# Finding a level's slope from its phonon lines

An electron enters an empty level $a$ whose energy depends on an atomic coordinate $Q$. The slope $\gamma_a=\partial\varepsilon_a/\partial Q$ is not marked on the spectrum, but it sets the relative heights of the phonon lines. The spectra below come from a solvable model: one harmonic mode with force constant $K$ and mass $M$, coupled linearly to the level. Zero energy is the level at the reference geometry, $Q=0$.

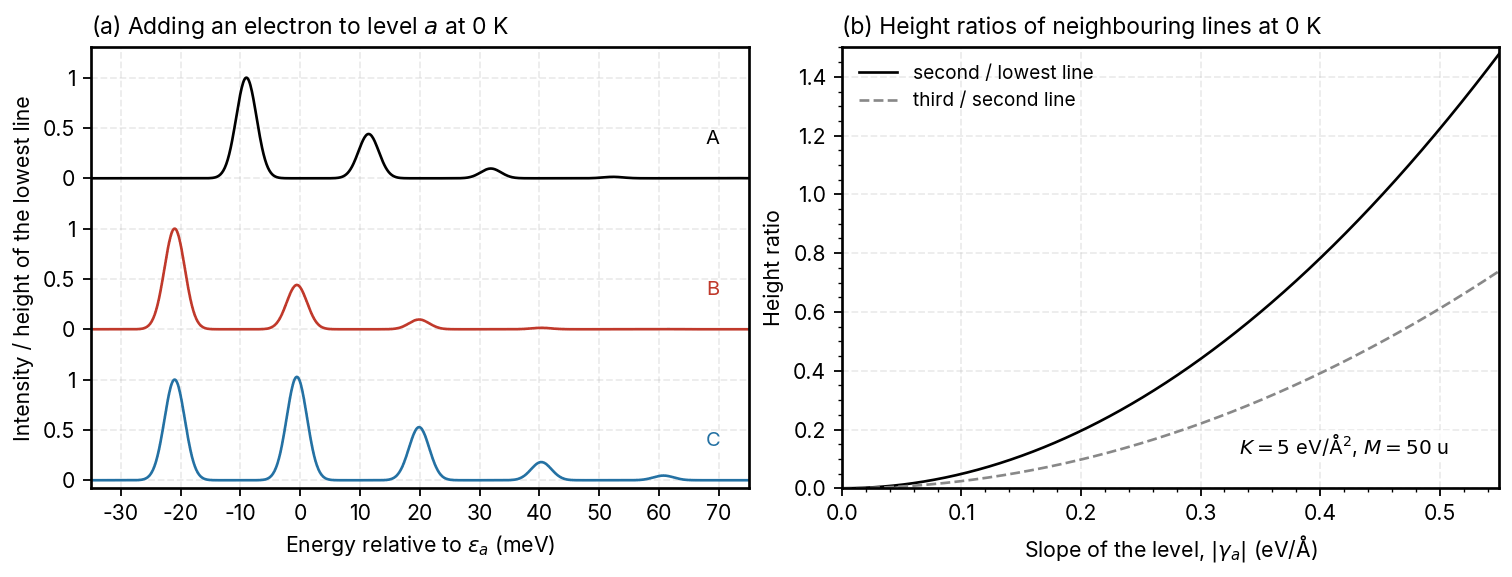

## 1. Turn a height ratio into a slope

Start with the blue trace, C. Its second line stands just above its lowest, with a ratio $r\approx1.03$. Find that ratio on the solid curve in (b) and go down to the axis: $|\gamma_a|\approx0.46$ eV/Å.

The conversion works because the added electron moves the minimum of the harmonic potential without changing its curvature. From the vibrational ground state, the line weights then follow a Poisson distribution, whose mean is the ratio of the first two lines:

$$r=\frac{\gamma_a^2}{2K\hbar\omega}.$$

All lines here have the same width and barely overlap, so heights can stand in for areas. With unequal widths, use areas.

The square helps the reading: a 4% error in $r$ becomes only about 2% in the slope. It also removes the sign of $\gamma_a$.

## 2. Test the slope on the next pair

In C, the third line divided by the second gives about $0.53/1.03=0.51$. On the dashed curve, this leads back to the same slope.

This is a test of the Poisson form. If the two curves gave clearly different slopes, one number could not describe the progression. Agreement doesn't prove that there is only one mode, however: several linearly coupled modes of equal frequency give the same pattern, with their $r$ values added.

## 3. Use the slope's energy to find a static shift

Now compare B with C. Their lowest lines coincide, yet their height ratios differ. Position alone therefore doesn't fix the slope.

The missing quantity is the mean energy of the progression. For Poisson weights it lies $r\hbar\omega$ above the lowest line, at $E_0$:

$$\bar E=E_0+r\hbar\omega.$$

This mean is the energy of adding the electron with the atoms held at their mean position before the addition. Relative to $\varepsilon_a$, it equals $\gamma_a\langle Q\rangle$, where $\langle Q\rangle$ is that initial mean displacement.

For C, the lowest and fourth lines lie near $-21$ and $40$ meV, so the spacing is $\hbar\omega\approx61/3\approx20.3$ meV. Then

$$\bar E\approx-21+1.03\times20.3\approx0\ \text{meV}.$$

The atoms started at the reference geometry. The whole downward shift of the lowest line is relaxation caused by the added electron.

Repeat the sum for B, using the height of its own second line. The mean now falls near $-12$ meV: the atoms were already displaced before the electron arrived, in the direction that lowers level $a$.

## 4. Recover the force behind the shift

Take B's height ratio to the solid curve in (b) and read its slope. Dividing the 12 meV static shift by that slope gives an initial displacement of about $0.04$ Å. The force that holds the atoms there is

$$K|\langle Q\rangle|\approx5\times0.04=0.2\ \text{eV/Å}.$$

In this model, a hole in another level supplies it. The spectrum of $a$ gives the size of the force, but not its origin.

Trace A shows how the two parameters separate. Slide it down in energy until its lowest line meets that of B: the entire progressions match. In a harmonic, linearly coupled system, a prior static force moves every line equally and leaves the heights alone. The slope can therefore be found even when the energy zero is unknown; the static force can't.

For another spectrum of this type, keep the order: **ratio for the slope, next ratio for the test, mean energy for the static shift**. Redraw the curves in (b) if $K$ or $M$ changes, since the same height ratio then corresponds to a different slope.